\section*{Quasiparticle energy with a static local field (Rice; Ting, Lee and Quinn)}

\subsection*{Premises and conventions}

Electrons of band mass $m$ move at zero temperature in a plane of area $A$, on a uniform neutralising background. They have $g$ equivalent flavours $\sigma$ (spin and valley), the dispersion $\varepsilon_k=k^2/2m$ and the density $n_s=gk_F^2/4\pi$. Their interaction $v(q)=e^2/(2\varepsilon_0\kappa q)$, with background dielectric constant $\kappa$, conserves flavour and does not depend on it. We set $\hbar=1$ until the numerical illustration and write $\int_q$ for $A^{-1}\sum_{\mathbf q\ne0}\to\int d^2q/(2\pi)^2$.

The time-ordered density response is $\chi(q,t)=-(i/A)\langle T\rho_{\mathbf q}(t)\rho_{-\mathbf q}(0)\rangle$, transformed with $\int dt\,e^{i\omega t}$. For free electrons with occupations $n_{\mathbf p}$ (flavour index suppressed, $\eta\to0^+$) the Green function and the response are
\begin{equation}
\mathcal G_0(\mathbf p,\omega)=\frac{1-n_{\mathbf p}}{\omega-\varepsilon_p+i\eta}+\frac{n_{\mathbf p}}{\omega-\varepsilon_p-i\eta},
\label{green}
\end{equation}
\begin{equation}
\chi_0(\mathbf q,\omega)=\frac1A\sum_{\mathbf p\sigma}\left[\frac{n_{\mathbf p}(1-n_{\mathbf p+\mathbf q})}{\omega-\Delta+i\eta}-\frac{n_{\mathbf p+\mathbf q}(1-n_{\mathbf p})}{\omega-\Delta-i\eta}\right],
\qquad \Delta=\varepsilon_{|\mathbf p+\mathbf q|}-\varepsilon_p .
\label{chi0}
\end{equation}
With this sign convention the static response of the Fermi sea is negative. Three premises define the theory.

\begin{enumerate}
\item When $v$ is replaced by $\lambda v$, the ground state develops continuously from the Fermi sea as $\lambda$ grows from 0 to 1.
\item The response at coupling $\lambda$ is
\begin{equation}
\chi_\lambda=\frac{\chi_0}{1-\lambda v(1-G)\chi_0}.
\label{chil}
\end{equation}
The local-field factor $G(q)$ is real, continuous and independent of frequency, with $0\le G<1$. It is held fixed when $\lambda$ or the occupations are varied.
\item For occupations near the Fermi sea, the energy $E[n]$ is defined by inserting \eqref{chi0}, with those occupations, into the formula for the ground-state energy. The quasiparticle energy is $E_k=\mathrm{Re}\,\delta E/\delta n_{\mathbf k\sigma}$, evaluated at the Fermi sea. The effective mass is defined by $k_F/m^*=dE_k/dk$ at $k=k_F$.
\end{enumerate}

\subsection*{Statement}

\textbf{Energy.} Under these premises
\begin{equation}
E[n]=\sum_{\mathbf p\sigma}\varepsilon_pn_{\mathbf p}+\frac A2\int_q\left\{-i\int\frac{d\omega}{2\pi}\,\frac{\ln[1-v(1-G)\chi_0]}{1-G}-n_sv\right\}.
\label{energy}
\end{equation}

\textbf{Quasiparticle energy.} The derivative of \eqref{energy} is a self-energy taken at the free-particle energy, that is, on shell:
\begin{equation}
E_k=\varepsilon_k+\mathrm{Re}\,\Sigma(k,\varepsilon_k),\qquad
\Sigma(k,\varepsilon)=i\int_q\int\frac{d\omega}{2\pi}\,e^{i\omega0^+}\,\mathcal G_0(\mathbf k+\mathbf q,\varepsilon+\omega)\,W(q,\omega).
\label{sigma}
\end{equation}
Here $W$ is the interaction between an electron and a test charge. It equals the interaction $W_{tt}$ between two test charges times a vertex $\Gamma$:
\begin{equation}
W=\frac{v}{1-v(1-G)\chi_0}=W_{tt}\,\Gamma,\qquad \Gamma=\frac1{1+vG\chi_0}.
\label{W}
\end{equation}

\textbf{Effective mass.} Let $z=q/2k_F$, regard $G$ as a function of $z$, and define
\begin{equation}
w(z,L)=\frac{a}{z+a[1-G(z)]L},\qquad a=\frac{gme^2}{8\pi\varepsilon_0\kappa k_F}.
\label{w}
\end{equation}
Then
\begin{equation}
\frac m{m^*}=1+\frac2{\pi g}\,(I_1-2I_2),
\label{mass}
\end{equation}
\begin{equation}
I_1=\int_0^{\pi/2}d\theta\,\cos2\theta\;w(\sin\theta,1),
\label{I1}
\end{equation}
\begin{equation}
I_2=\int_0^{\pi/2}d\beta\int_0^{\pi/2}d\theta\,\frac{\cos\beta\,\sin^2\theta\cos^2\theta}{1-\cos^2\beta\cos^2\theta}\,[1-G(z)]\,w(z,1-\sin\beta)^2,
\qquad z=\frac{\cos\theta}{\cos\beta}.
\label{I2}
\end{equation}

\subsection*{Proof}

\paragraph{1. Integration over the coupling constant.}
For $N$ electrons the interaction operator is $\hat V=\frac12\int_q v\,(\rho_{\mathbf q}\rho_{-\mathbf q}-N)$; the background removes the term $\mathbf q=0$. The definition of $\chi$ at equal times gives $\langle\rho_{\mathbf q}\rho_{-\mathbf q}\rangle_\lambda=iA\int(d\omega/2\pi)\,\chi_\lambda$. By the Hellmann--Feynman theorem $dE/d\lambda=\langle\hat V\rangle_\lambda$, and by the first premise the integration starts from the Fermi sea:
\begin{equation}
E=\sum_{\mathbf p\sigma}\varepsilon_pn_{\mathbf p}+\frac A2\int_q v\left[\,i\int\frac{d\omega}{2\pi}\int_0^1d\lambda\,\chi_\lambda-n_s\right].
\label{HF}
\end{equation}
Since $G$ does not depend on $\lambda$, equation \eqref{chil} integrates to
\begin{equation}
\int_0^1d\lambda\,\frac{v\chi_0}{1-\lambda v(1-G)\chi_0}=-\frac{\ln[1-v(1-G)\chi_0]}{1-G},
\end{equation}
where the logarithm is continued from the value zero at $\lambda=0$. This proves \eqref{energy}.

\paragraph{2. Exchange and correlation parts.}
The part of the interaction energy of first order in $v$ follows from \eqref{HF} with $\chi_\lambda$ replaced by $\chi_0$. With symmetric limits, $\int d\omega/(\omega-\Delta\pm i\eta)=\mp i\pi$, so that \eqref{chi0} gives
\begin{equation}
i\int\frac{d\omega}{2\pi}\,\chi_0=n_s-\frac1A\sum_{\mathbf p\sigma}n_{\mathbf p}n_{\mathbf p+\mathbf q}.
\end{equation}
The terms in $n_s$ cancel, and the interaction energy is $E_x+E_c$ with
\begin{equation}
E_x=-\frac12\int_q v\sum_{\mathbf p\sigma}n_{\mathbf p}n_{\mathbf p+\mathbf q},\qquad
E_c=-\frac{iA}2\int_q\int\frac{d\omega}{2\pi}\left\{\frac{\ln[1-v(1-G)\chi_0]}{1-G}+v\chi_0\right\}.
\label{split}
\end{equation}

\paragraph{3. Variation of the occupations.}
A given occupation appears in $E_x$ once as $n_{\mathbf p}$ and once as $n_{\mathbf p+\mathbf q}$. Hence
\begin{equation}
\frac{\delta E_x}{\delta n_{\mathbf k\sigma}}=-\int_q v\,n_{\mathbf k+\mathbf q}
=i\int_q\int\frac{d\omega}{2\pi}\,e^{i\omega0^+}\mathcal G_0(\mathbf k+\mathbf q,\varepsilon_k+\omega)\,v .
\label{dEx}
\end{equation}
The second form follows by closing the contour in the upper half plane, where \eqref{green} has a pole with residue $n_{\mathbf k+\mathbf q}$.

At fixed $G$, the occupations enter $E_c$ through $\chi_0$. Differentiating the logarithm produces a factor $1-G$, which cancels the denominator in \eqref{split}. The derivative of the curly bracket with respect to $\chi_0$ is therefore $-W+v$, with $W$ as in \eqref{W}, and
\begin{equation}
\delta E_c=\frac{iA}2\int_q\int\frac{d\omega}{2\pi}\,W_c\,\delta\chi_0,\qquad W_c=W-v .
\label{dEc}
\end{equation}
In \eqref{chi0} the occupation $n_{\mathbf k\sigma}$ occurs for $\mathbf p=\mathbf k$ and for $\mathbf p=\mathbf k-\mathbf q$. Each case gives two fractions, which combine into a Green function \eqref{green}:
\begin{equation}
\frac{\delta\chi_0(\mathbf q,\omega)}{\delta n_{\mathbf k\sigma}}=\frac1A\left[\mathcal G_0(\mathbf k+\mathbf q,\varepsilon_k+\omega)+\mathcal G_0(\mathbf k-\mathbf q,\varepsilon_k-\omega)\right].
\label{dchi}
\end{equation}
After the variation the occupations are those of the Fermi sea. The substitution $\mathbf p\to-\mathbf p-\mathbf q$ in the second term of \eqref{chi0} then gives
\begin{equation}
\chi_0=\frac1A\sum_{\mathbf p\sigma}n_{\mathbf p}(1-n_{\mathbf p+\mathbf q})\,\frac{2\Delta}{\omega^2-(\Delta-i\eta)^2},
\label{sea}
\end{equation}
in which every contributing $\Delta$ is non-negative. Thus $\chi_0$ and $W_c$ are even in $\omega$ and isotropic in $\mathbf q$, and the two terms of \eqref{dchi} contribute equally to \eqref{dEc}. This removes the factor $1/2$. Adding \eqref{dEx} restores $W=v+W_c$ and proves \eqref{sigma}. The energy argument is $\varepsilon_k$ because \eqref{dchi} contains the free-particle energy.

\paragraph{4. Meaning of $W$ and the vertex.}
An external test charge of strength one produces the potential energy $v$ and induces the density $\delta n=\chi v$, with $\chi=\chi_{\lambda=1}$. Equation \eqref{chil} can be written as $\delta n=\chi_0[v+v(1-G)\delta n]$, so the electrons respond as free particles to the potential
\begin{equation}
v+v(1-G)\chi v=\frac v{1-v(1-G)\chi_0}=W .
\end{equation}
A second test charge feels the electrostatic potential $W_{tt}=v+v\chi v$. Define the irreducible polarisation $\Pi$ by $\chi=\Pi/(1-v\Pi)$. Then $1/\Pi=1/\chi+v=1/\chi_0+vG$, that is, $\Pi=\chi_0\Gamma$, and
\begin{equation}
W_{tt}=\frac v{1-v\chi_0\Gamma},\qquad
W_{tt}\Gamma=\frac v{\Gamma^{-1}-v\chi_0}=W .
\end{equation}
This proves \eqref{W}. The self-energy thus has the form $i\mathcal G_0W_{tt}\Gamma$, with the same vertex as in the polarisation. For $G=0$ the vertex is 1 and $W=W_{tt}$ is the interaction of the random-phase approximation.

\paragraph{5. Rotation to imaginary frequency.}
In the open first and third quadrants $\mathrm{Im}\,\omega^2>0$, so \eqref{sea} gives $\mathrm{Im}\,\chi_0<0$. On the imaginary axis $\chi_0<0$. Because $v(1-G)>0$, the denominator of $W$ has no zero in these regions. Hence $W_c$ is analytic there, and it falls off as $\omega^{-2}$, so the contour for the correlation part can be turned to $\omega=i\nu$.

Put $\xi=\varepsilon_{|\mathbf k+\mathbf q|}-\varepsilon_k$. The Green function in \eqref{sigma} has a pole at $\omega=\xi+i\eta$ with weight $n_{\mathbf k+\mathbf q}$, which for $\xi>0$ is encircled anticlockwise in the first quadrant. Its pole at $\xi-i\eta$, with weight $1-n_{\mathbf k+\mathbf q}$, is encircled clockwise in the third quadrant for $\xi<0$. With the step function $\Theta$, the two residues contribute
\begin{equation}
\left[(1-n_{\mathbf k+\mathbf q})\Theta(-\xi)-n_{\mathbf k+\mathbf q}\Theta(\xi)\right]W_c(q,\xi)
=\left[\Theta(-\xi)-n_{\mathbf k+\mathbf q}\right]W_c(q,\xi).
\end{equation}
The imaginary axis contributes $-\int(d\nu/2\pi)\,W_c(q,i\nu)/(i\nu-\xi)$, whose part odd in $\nu$ drops out. Adding the exchange term and regrouping the terms in $v$ gives $\Sigma(k,\varepsilon_k)=\Sigma_1+\Sigma_2+\Sigma_3$, where
\begin{align}
\Sigma_1&=-\int_q v\,\Theta(-\xi),\\
\Sigma_2&=\frac1\pi\int_q\int_0^\infty d\nu\,W_c(q,i\nu)\,\frac{\xi}{\nu^2+\xi^2},\\
\Sigma_3&=\int_q\left[\Theta(-\xi)-n_{\mathbf k+\mathbf q}\right]W(q,\xi).
\label{pole}
\end{align}
The first two terms are real. The pole term $\Sigma_3$ vanishes at $k=k_F$, so the self-energy is real on the Fermi surface.

\paragraph{6. Angular integrals.}
Introduce $v_F=k_F/m$, $x=k/k_F$, $u=\nu/qv_F$ and $\zeta=z+iu$. If $\varphi$ is the angle between $\mathbf k$ and $\mathbf q$, then $\xi=qv_F(z+x\cos\varphi)$ and
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac{\xi}{\nu^2+\xi^2}
=\frac1{qv_F}\,\mathrm{Re}\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac1{\zeta+x\cos\varphi}
=\frac1{qv_F}\,\mathrm{Re}\,\frac1{\sqrt{\zeta^2-x^2}},
\label{average}
\end{equation}
where the root has positive real part. In \eqref{sea} at $\omega=i\nu$, the term containing $n_{\mathbf p}n_{\mathbf p+\mathbf q}$ is odd under $\mathbf p\to-\mathbf p-\mathbf q$ and sums to zero. The remainder is an integral of \eqref{average} over the Fermi disc. With $y=p/k_F$ and $N_0=gm/2\pi$,
\begin{equation}
\chi_0(q,i\nu)=-\frac{N_0}z\,\mathrm{Re}\int_0^1\frac{y\,dy}{\sqrt{\zeta^2-y^2}}=-N_0L,
\qquad L=1-\frac{\mathrm{Re}\sqrt{\zeta^2-1}}z .
\label{lindhard}
\end{equation}
Since $N_0v=a/z$, it follows that $N_0W(q,i\nu)=w(z,L)$. For $u=0$ and $z<1$, $L=1$.

The angular average of $\Theta(-\xi)$ is $\pi^{-1}\arccos(z/x)$ for $z<x$ and zero for $z>x$. The radial measure is $q\,dq/2\pi=(2k_F^2/\pi)\,z\,dz$. Therefore
\begin{equation}
\Sigma_1+\Sigma_2=\frac{2k_F^2}{\pi^2}\left[-\int_0^xdz\,z\,v\arccos\frac zx
+\int_0^\infty dz\,z\int_0^\infty du\,W_c\,\mathrm{Re}\,\frac1{\sqrt{\zeta^2-x^2}}\right].
\label{line}
\end{equation}

\paragraph{7. Slope at the Fermi surface.}
At $x=1$ the $x$-derivative of the last factor in \eqref{line} is
\begin{equation}
\mathrm{Re}\,(\zeta^2-1)^{-3/2}=\frac{\partial P}{\partial u},\qquad P(z,u)=-\mathrm{Im}\,\frac{\zeta}{\sqrt{\zeta^2-1}} .
\end{equation}
This kernel is absolutely integrable over the quadrant $z,u>0$ and $zW_c$ is bounded, which permits differentiation under the integral. The function $P$ vanishes as $u\to\infty$. As $u\to0$ it tends to $z/\sqrt{1-z^2}$ for $z<1$ and to zero for $z>1$.

The $x$-derivative of $\arccos(z/x)$ at $x=1$ is also $z/\sqrt{1-z^2}$, and the moving upper limit contributes nothing because $\arccos1=0$. Integrate the second term of \eqref{line} by parts in $u$. Its boundary term contains $W_c(q,0)$ and joins the first term to form $W(q,0)$:
\begin{equation}
\frac{d(\Sigma_1+\Sigma_2)}{dk}\bigg|_{k_F}=-\frac{2k_F}{\pi^2}\left[\int_0^1dz\,\frac{z^2\,W(q,0)}{\sqrt{1-z^2}}+\int_0^\infty dz\,z\int_0^\infty du\,P\,\frac{\partial W}{\partial u}\right].
\label{slopeline}
\end{equation}

The bracket in \eqref{pole} equals the sign of $k-k_F$ when $|\mathbf k+\mathbf q|$ lies between $k_F$ and $k$, and zero elsewhere. To first order this ring has the signed area element $k_F(k-k_F)\,d\phi$, where $\phi$ is the angle between $\mathbf k$ and $\mathbf k+\mathbf q$. As the ring shrinks, $\xi\to0$ and $z\to\sin(\phi/2)$. Hence
\begin{equation}
\frac{d\Sigma_3}{dk}\bigg|_{k_F}=\frac{k_F}{4\pi^2}\int_0^{2\pi}d\phi\,W(q,0)=\frac{k_F}{\pi^2}\int_0^1dz\,\frac{W(q,0)}{\sqrt{1-z^2}} .
\label{slopepole}
\end{equation}
The definition of the mass reads $m/m^*=1+(m/k_F)\,d\,\mathrm{Re}\,\Sigma(k,\varepsilon_k)/dk$. Adding \eqref{slopeline} and \eqref{slopepole} and using $m/(\pi^2N_0)=2/\pi g$ gives
\begin{equation}
\frac m{m^*}=1+\frac2{\pi g}\left[\int_0^1dz\,\frac{1-2z^2}{\sqrt{1-z^2}}\,w(z,1)-2\int_0^\infty dz\,z\int_0^\infty du\,P\,\frac{\partial w}{\partial u}\right].
\label{massraw}
\end{equation}

\paragraph{8. Reduction to a finite domain.}
The substitution $z=\sin\theta$ turns the first integral of \eqref{massraw} into $I_1$. In the second put $z=\cos\theta/\cos\beta$ and $u=\tan\beta\sin\theta$, which maps the square $0<\beta,\theta<\pi/2$ onto the quadrant. Then $\sqrt{\zeta^2-1}=(\sin\beta\cos\theta+i\sin\theta)/\cos\beta$, as squaring confirms, and
\begin{equation}
L=1-\sin\beta,\qquad P=\frac{\cos^2\beta\,\sin\theta\cos\theta}{1-\cos^2\beta\cos^2\theta}.
\end{equation}
From \eqref{w}, $\partial w/\partial L=-(1-G)w^2$. At fixed $z$, $u$ increases with $\beta$ and $(\partial w/\partial u)\,du=(1-G)w^2\cos\beta\,d\beta$. At fixed $\beta$, $|dz|=\sin\theta\,d\theta/\cos\beta$. Multiplying these factors by $zP$ gives the integrand of \eqref{I2} and completes the proof of \eqref{mass}.

If $W$ is replaced by its static value, the second integral in \eqref{massraw} vanishes and $I_1$ remains. The integrand of $I_2$ is positive, so the frequency dependence of the screening lowers $m/m^*$.

\subsection*{Illustration: a model silicon inversion layer}

Take a sheet of zero thickness at the planar interface between silicon and an oxide, each filling a half space. The image-charge construction gives $\kappa=(\kappa_{\rm Si}+\kappa_{\rm ox})/2$. For silicon we use the compiled static dielectric constant 11.7 (Ioffe Institute), a room-temperature value carried over unchanged to the zero-temperature model. The assumed parameters are an oxide dielectric constant of 4, a band mass of 0.2 free-electron masses, and $g$ = 4 for two spins and two valleys. Then $\kappa$ = 7.85. For the local field we assume the Hubbard form
\begin{equation}
G=\frac1g\,\frac q{\sqrt{q^2+k_F^2}}=\frac{2z}{g\sqrt{1+4z^2}},
\end{equation}
which is inserted at each density after the variation, as the second premise requires. With $\hbar$ restored, $a=gme^2/(8\pi\varepsilon_0\kappa\hbar^2k_F)$ and $k_F=\sqrt{4\pi n_s/g}$.

Numerical integration of \eqref{I1} and \eqref{I2} gives the following values. The columns $I_1$ and $I_2$ refer to the Hubbard form, and the last column repeats the calculation with $G=0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n_s$ (cm$^{-2}$) & $a$ & $I_1$ & $I_2$ & $m^*/m$ (Hubbard) & $m^*/m$ ($G=0$)\\
\hline
1.0 × 10¹² & 5.43 & 0.007 & 0.989 & 1.457 & 1.415\\
2.0 × 10¹² & 3.84 & 0.031 & 0.740 & 1.300 & 1.280\\
4.0 × 10¹² & 2.72 & 0.060 & 0.540 & 1.194 & 1.186\\
8.0 × 10¹² & 1.92 & 0.090 & 0.382 & 1.120 & 1.119\\
\hline
\end{tabular}
\end{center}

At the lowest density, with the Hubbard form, the pole term \eqref{slopepole} contributes 0.266 to $m/m^*$ and the terms \eqref{slopeline} contribute -0.580. At all four densities $2I_2$ exceeds $I_1$, so the quasiparticles of the model are heavier than the band electrons. The mass decreases from each tabulated density to the next higher one, both with and without the local field. With the Hubbard form it falls from 0.291 free-electron masses at the lowest density to 0.224 at the highest.

The density $n_s$ is varied continuously in the figure, which shows $m^*/m$ with the Hubbard form and with $G=0$ at fixed $g$ = 4, $\kappa$ = 7.85 and a band mass of 0.2 free-electron masses. The local field raises the mass at low density, and the two curves approach each other as the density grows. A third curve keeps only $I_1$ for the Hubbard form, which amounts to a static $W$; it stays close to the band mass, so the enhancement comes from the frequency dependence of the screening.

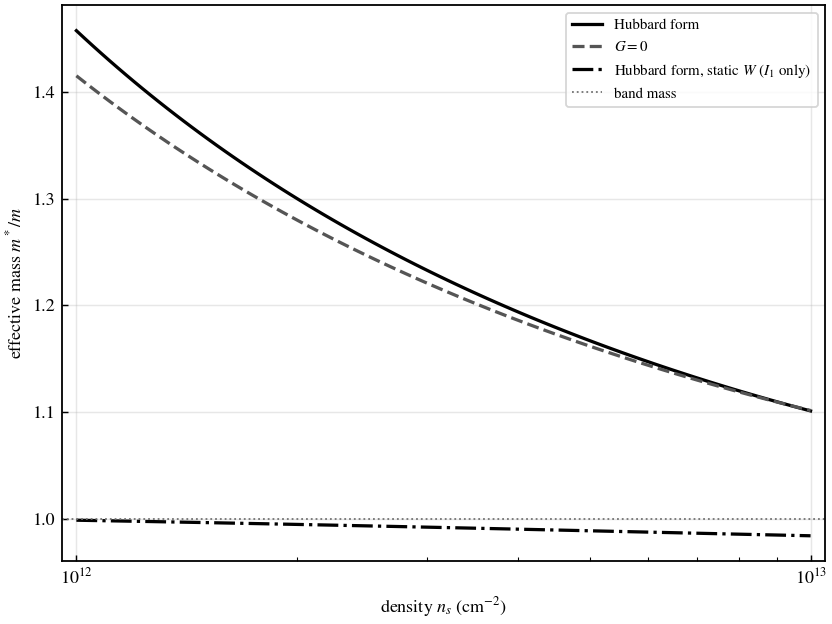

